# The local vertex and the bottom of the band

**Student:** Start Hedin's cycle with a local self-energy, $\Sigma_0(1,2)=v_{xc}(1)\,\delta(1,2)$, and the vertex depends on two points instead of three. I want to know which step forces that, and what it costs for the occupied bandwidth of a metal.

**Lecturer:** Conventions first. The label 1 stands for position, spin and time, and $\hbar=1$ in the operator equations. $V$ is the total classical potential energy of an electron, external plus Hartree, so $\Sigma$ excludes the Hartree term. The density is $n(1)=-iG(1,1^+)$. Then

$$\Gamma(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta V(3)}=\delta(1,2)\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta V(3)},$$

$$P(1,2)=\frac{\delta n(1)}{\delta V(2)},\qquad W=v+vPW,$$

$$\Sigma(1,2)=i\int d(34)\,G(1,3)\,\Gamma(3,2;4)\,W(4,1^+).$$

**Student:** Now I insert $\Sigma_0$. The potential $v_{xc}$ depends on $V$ through the density, so with $f_{xc}(1,4)=\delta v_{xc}(1)/\delta n(4)$,

$$\frac{\delta\Sigma_0(1,2)}{\delta V(3)}=\delta(1,2)\int d4\,f_{xc}(1,4)\,P(4,3).$$

**Lecturer:** That is the step. The factor $\delta(1,2)$ survives the derivative, so $\Gamma(1,2;3)=\delta(1,2)\,\Gamma(1,3)$. As two-point operators, $\Gamma=1+f_{xc}P$. Varying $G$ gives $\delta G=G\,\Gamma\,G\,\delta V$, and with a local vertex this becomes $P=\chi_0\Gamma$, where $\chi_0(1,2)=-iG(1,2)G(2,1^+)$. If $1-f_{xc}\chi_0$ can be inverted,

$$\Gamma=(1-f_{xc}\chi_0)^{-1}.$$

**Student:** And the self-energy?

**Lecturer:** The delta function removes the integral over 3, which leaves $\Sigma(1,2)=iG(1,2)\,\widetilde W(2,1^+)$ with $\widetilde W=\Gamma W$. Apply $1-f_{xc}\chi_0$ to $\widetilde W$. The result is $W=v+v\chi_0\Gamma W=v+v\chi_0\widetilde W$. Therefore

$$\widetilde W=[1-(v+f_{xc})\chi_0]^{-1}v.$$

Both formulas rest on the locality of $\Sigma_0$.

## Dropping locality

**Student:** But the $\Sigma$ that comes out is $iG\widetilde W$, which is nonlocal. The cycle contradicts its own starting point after one turn. Why should I trust a vertex built from the local one?

**Lecturer:** Let us measure the cost. Replace part of the local potential by a nonlocal exchange term, with a parameter $\lambda$ between 0 and 1:

$$\Sigma_\lambda(1,2)=v_{xc}(1)\delta(1,2)+\lambda\,[\Sigma_u(1,2)-v_u(1)\delta(1,2)],$$

$$\Sigma_u(1,2)=iG(1,2)\,u(2,1^+).$$

Here $u$ is an instantaneous screened interaction, held fixed when we differentiate. The subtracted $v_u$ is a local potential that depends on the local density. Differentiation now gives

$$\Gamma_\lambda(1,2;3)=\delta(1,2)\Big[\delta(1,3)+\int d4\,f_{xc}(1,4)P(4,3)\Big]$$
$$+\lambda\Big[i\,u(2,1^+)\int d(45)\,G(1,4)\Gamma_\lambda(4,5;3)G(5,2)-\delta(1,2)\int d4\,f_u(1,4)P(4,3)\Big],$$

with $f_u=\delta v_u/\delta n$. For the first correction, put the local vertex and its $G$ inside the last bracket, and keep the first-order change of $P$ in the first bracket.

**Student:** The term with $u$ has no $\delta(1,2)$, so it depends on three points. How do I get a number from it?

**Lecturer:** Take a thick metal line and model it as a spin-unpolarised uniform electron gas at zero temperature, with an assumed density of 2 × 10²³ cm$^{-3}$. Let $V$ be static and let its wavevector $q$ then go to zero. Each region becomes a uniform gas with its own Fermi wavevector $k_F$, and all regions share one chemical potential $\mu$. In this limit the vertex is a function of the electron's momentum:

$$\Gamma(k)=\frac{d\,[V+\Sigma(k)]}{dV}\quad\text{at fixed }k\text{ and }\mu .$$

**Student:** What do you choose for $v_u$? A bad choice could create a correction out of nothing.

**Lecturer:** Choose $v_u(n)=\Sigma_u(k_F;n)$, the nonlocal term evaluated at the Fermi surface of a gas of density $n$. The bracket multiplied by $\lambda$ then vanishes at the Fermi surface for every density. The equilibrium condition stays

$$\frac{\hbar^2k_F^2}{2m}+V+v_{xc}(n)=\mu ,$$

where $m$ is the free-electron mass. Since $\lambda$ has dropped out, the density response $P$ in this limit doesn't depend on $\lambda$. The first-order change of $P$ is zero, and what remains is the momentum dependence of the vertex.

**Student:** So where does the bandwidth come in?

**Lecturer:** The band bottom lies at $E_b=V+\Sigma_\lambda(k=0)$, and the occupied bandwidth is $B=\mu-E_b$. Differentiate at fixed $\mu$:

$$\frac{dB}{dV}=-\Gamma(0).$$

The vertex at the band bottom is minus the response of the occupied bandwidth to a slow potential.

## The exchange term

**Student:** Then I need $\Sigma_u$ at two momenta. Which $u$?

**Lecturer:** A screened Coulomb interaction. Write $C=e^2/(4\pi\varepsilon_0)$ and $a_0=\hbar^2/(mC)$, and take $u(q)=4\pi C/(q^2+\kappa^2)$. The exchange term is

$$\Sigma_u(k)=-\int_{p<k_F}\frac{d^3p}{(2\pi)^3}\,\frac{4\pi C}{|\mathbf k-\mathbf p|^2+\kappa^2}.$$

Let $s=\kappa/k_F$. At $k=0$ the angular integral is trivial, and

$$\Sigma_u(0)=-\frac{2Ck_F}{\pi}\Big[1-s\arctan\frac1s\Big].$$

**Student:** At $k=k_F$ the angle gives a logarithm. With $x=p/k_F$ I find

$$\Sigma_u(k_F)=-\frac{Ck_F}{2\pi}\int_0^1dx\,x\ln\frac{(1+x)^2+s^2}{(1-x)^2+s^2}.$$

**Lecturer:** Substitute $y=1+x$ in the numerator's part and $y=1-x$ in the denominator's part. The two pieces join into $\int_0^2dy\,(y-1)\ln(y^2+s^2)$, which is elementary. With $L=\ln(1+4/s^2)$,

$$v_u=\Sigma_u(k_F)=-\frac{Ck_F}{\pi}\Big[1+\frac{s^2}{4}L-s\arctan\frac2s\Big].$$

The start with $\lambda=1$ therefore changes the bandwidth from $B_0=\hbar^2k_F^2/2m$ to $B_0+\Delta B$, where

$$\Delta B=\Sigma_u(k_F)-\Sigma_u(0)=\frac{Ck_F}{\pi}\,g(s),$$

$$g(s)=1-2s\arctan\frac1s+s\arctan\frac2s-\frac{s^2}{4}L .$$

**Student:** Suppose $u$ were a contact interaction. Exchange would then be local, and your correction should disappear.

**Lecturer:** It does. For large $s$ the expansion of $g$ begins with $2/(3s^4)$. A contact interaction is the limit $\kappa\to\infty$ at fixed $C/\kappa^2$. In that limit $\Delta B$ falls as $1/\kappa^2$ and vanishes. The correction comes from the range of $u$.

## The vertex correction

**Student:** Now the vertex. I can vary $k_F$ in the exchange term while $k$ and $\kappa$ stay fixed.

**Lecturer:** Yes. A slow potential adds or removes electrons at the Fermi surface, so the derivative is $-k_F^2/(2\pi^2)$ times the interaction averaged over that surface:

$$\frac{\partial\Sigma_u(0)}{\partial k_F}=-\frac{2C}{\pi}\,\frac{1}{1+s^2},\qquad
\frac{\partial\Sigma_u(k)}{\partial k_F}\Big|_{k=k_F}=-\frac{C}{2\pi}L .$$

The local potential that we subtract changes by

$$\frac{dv_u}{dk_F}=-\frac C\pi\Big(1-\frac{s^2}{4}L\Big).$$

**Student:** And how far does $k_F$ move?

**Lecturer:** Call the local vertex in this limit $\Gamma_0$. In the local theory the band bottom moves by $\Gamma_0\,\delta V$ while $\mu$ stays fixed, so $\hbar^2k_F\,\delta k_F/m=-\Gamma_0\,\delta V$. Hence

$$\Delta\Gamma(k)=-\lambda\,\frac{m\Gamma_0}{\hbar^2k_F}\Big[\frac{\partial\Sigma_u(k)}{\partial k_F}-\frac{dv_u}{dk_F}\Big].$$

With $A=1/(\pi a_0k_F)$, the two ends of the occupied band give

$$\frac{\Delta\Gamma(0)}{\Gamma_0}=\lambda A\,h(s),\qquad h(s)=\frac{1-s^2}{1+s^2}+\frac{s^2}{4}L,$$

$$\frac{\Delta\Gamma(k_F)}{\Gamma_0}=\lambda A\,w(s),\qquad w(s)=\Big(\frac12+\frac{s^2}{4}\Big)L-1 .$$

**Student:** You called this the first correction. How do I know that the second order doesn't undo it at $\lambda=1$?

**Lecturer:** The equilibrium condition has no $\lambda$ in it, so neither does $\delta k_F/\delta V$. In this limit, with $u$ fixed, $\Gamma(k)$ is linear in $\lambda$ and there is no second-order term.

**Student:** Then let me try to rescue the two-point form. Could a better $f_{xc}$ absorb $\Delta\Gamma$?

**Lecturer:** It can match one momentum. The term $f_{xc}P$ adds the same number to $\Gamma(k)$ for every $k$, so a two-point vertex has $\Gamma(0)=\Gamma(k_F)$. The nonlocal start gives a difference of $\lambda\Gamma_0A(h-w)$. Wherever $h\neq w$, no choice of $f_{xc}$ reproduces both ends of the band.

## Numbers for the metal line

**Student:** You still owe me $\Gamma_0$ and $\kappa$.

**Lecturer:** Both are choices of the model. For the local potential take exchange alone in the local-density form, $v_{xc}=-Ck_F/\pi$. The density of states for both spins is $N_0=mk_F/(\pi^2\hbar^2)$, and $\chi_0\to-N_0$ in our limit. From $n=k_F^3/3\pi^2$ follows $f_{xc}=-\pi C/k_F^2$. Therefore $f_{xc}N_0=-A$ and

$$\Gamma_0=\frac{1}{1+f_{xc}N_0}=\frac1{1-A},$$

which is finite and positive for $A<1$, as in both cases below. For the screening take the Thomas–Fermi value, $\kappa^2=4\pi CN_0$, at the undisturbed density. This means $s=2\sqrt A$, so the density fixes every number.

**Student:** One density could be a lucky case.

**Lecturer:** Then add a dilute model metal with an assumed density of 2.5 × 10²² cm$^{-3}$. All entries use $\lambda=1$.

| Quantity | Metal line | Dilute model metal |
|---|---|---|
| $A$ | 0.332 | 0.665 |
| $B_0$ (eV) | 12.5 | 3.12 |
| $\Delta B$ (eV) | 0.822 | 0.173 |
| $\Delta B/B_0$ (percent) | 6.59 | 5.54 |
| $\Gamma_0$ | 1.50 | 2.98 |
| $\Delta\Gamma(k_F)/\Gamma_0$ (percent) | 5.18 | 4.60 |
| $\Delta\Gamma(0)/\Gamma_0$ (percent) | 10.6 | 10.4 |

**Student:** In both columns the bottom of the band has a larger vertex correction than the Fermi surface. So the local vertex is worse for the state that sets the bandwidth.

**Lecturer:** In this model, yes. Put a slow potential of 50 meV on the metal line. The local vertex narrows the occupied band by 74.9 meV. The nonlocal start narrows it by 82.9 meV. The difference of 7.97 meV is the part that locality discards.

The term $f_{xc}P$ adds the same number to $\Gamma(k)$ for every $k$, so it can match the nonlocal start at only one momentum. The plot shows $\Delta\Gamma(k)/\Gamma_0$ across the occupied band of the metal line, with the density fixed at 2 × 10²³ cm$^{-3}$, $\lambda=1$ and frozen screening. The correction falls steadily from 10.6 percent at the band bottom to 5.18 percent at the Fermi surface, whereas any two-point vertex would give a horizontal line.

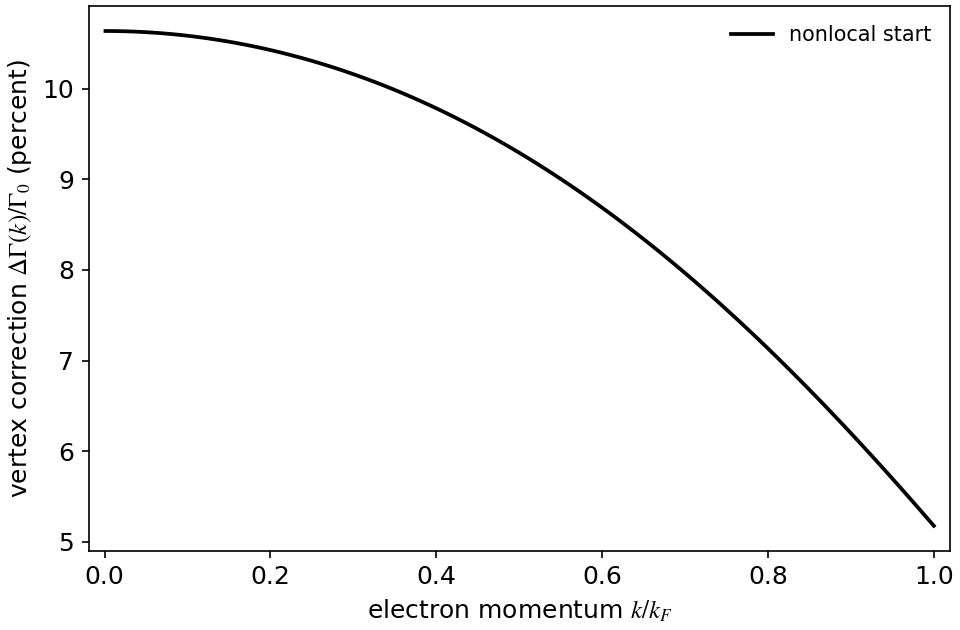

**Student:** I have one more objection. Your $\kappa$ stays frozen while the density changes. Shouldn't the screening respond too?

**Lecturer:** We can let it. Keep $s=2/\sqrt{\pi a_0k_F}$ while $k_F$ varies, and keep $v_u$ equal to $\Sigma_u$ at the Fermi surface. The equilibrium condition is unchanged, and $\Gamma(0)=-dB/dV$ still holds. Since $s$ now varies as $k_F^{-1/2}$,

$$\frac{d\,\Delta B}{dk_F}=\frac C\pi\Big[g-\frac s2\,g'(s)\Big]=\frac C\pi\,\frac{g+h}{2},$$

where the last step uses $h=g-s\,g'$. The relative correction at the band bottom becomes $A(g+h)/2$. For the metal line this is 6.97 percent, against 10.6 percent with frozen screening. The response of $u$ reduces the correction but keeps its sign.

## Back to the self-energy

**Student:** And what happens to $\widetilde W$? That was the object in the final formula.

**Lecturer:** In the local theory, let $v\to\infty$ as $q\to0$. Then $\widetilde W\to-1/\chi_0=1/N_0$, whatever the value of $f_{xc}$. With the nonlocal start $P$ is unchanged in this limit, so $W$ is too. The product $\Gamma W$, however, now depends on the electron's momentum:

$$\widetilde W_k\to\frac{1}{N_0}\,\frac{\Gamma(k)}{\Gamma_0}.$$

**Student:** So for an electron at the band bottom, the static long-wave interaction grows by the same 10.6 percent. May I scale the whole self-energy by that factor?

**Lecturer:** No. The self-energy integrates over all wavevectors and frequencies, and we derived the factor for a static potential with $q\to0$. Two results follow for the metal line with frozen screening. The starting bandwidth rises from 12.5 eV to 13.3 eV. Its response to a slow potential, which is the vertex at the band bottom, rises from 1.50 to 1.66 in magnitude.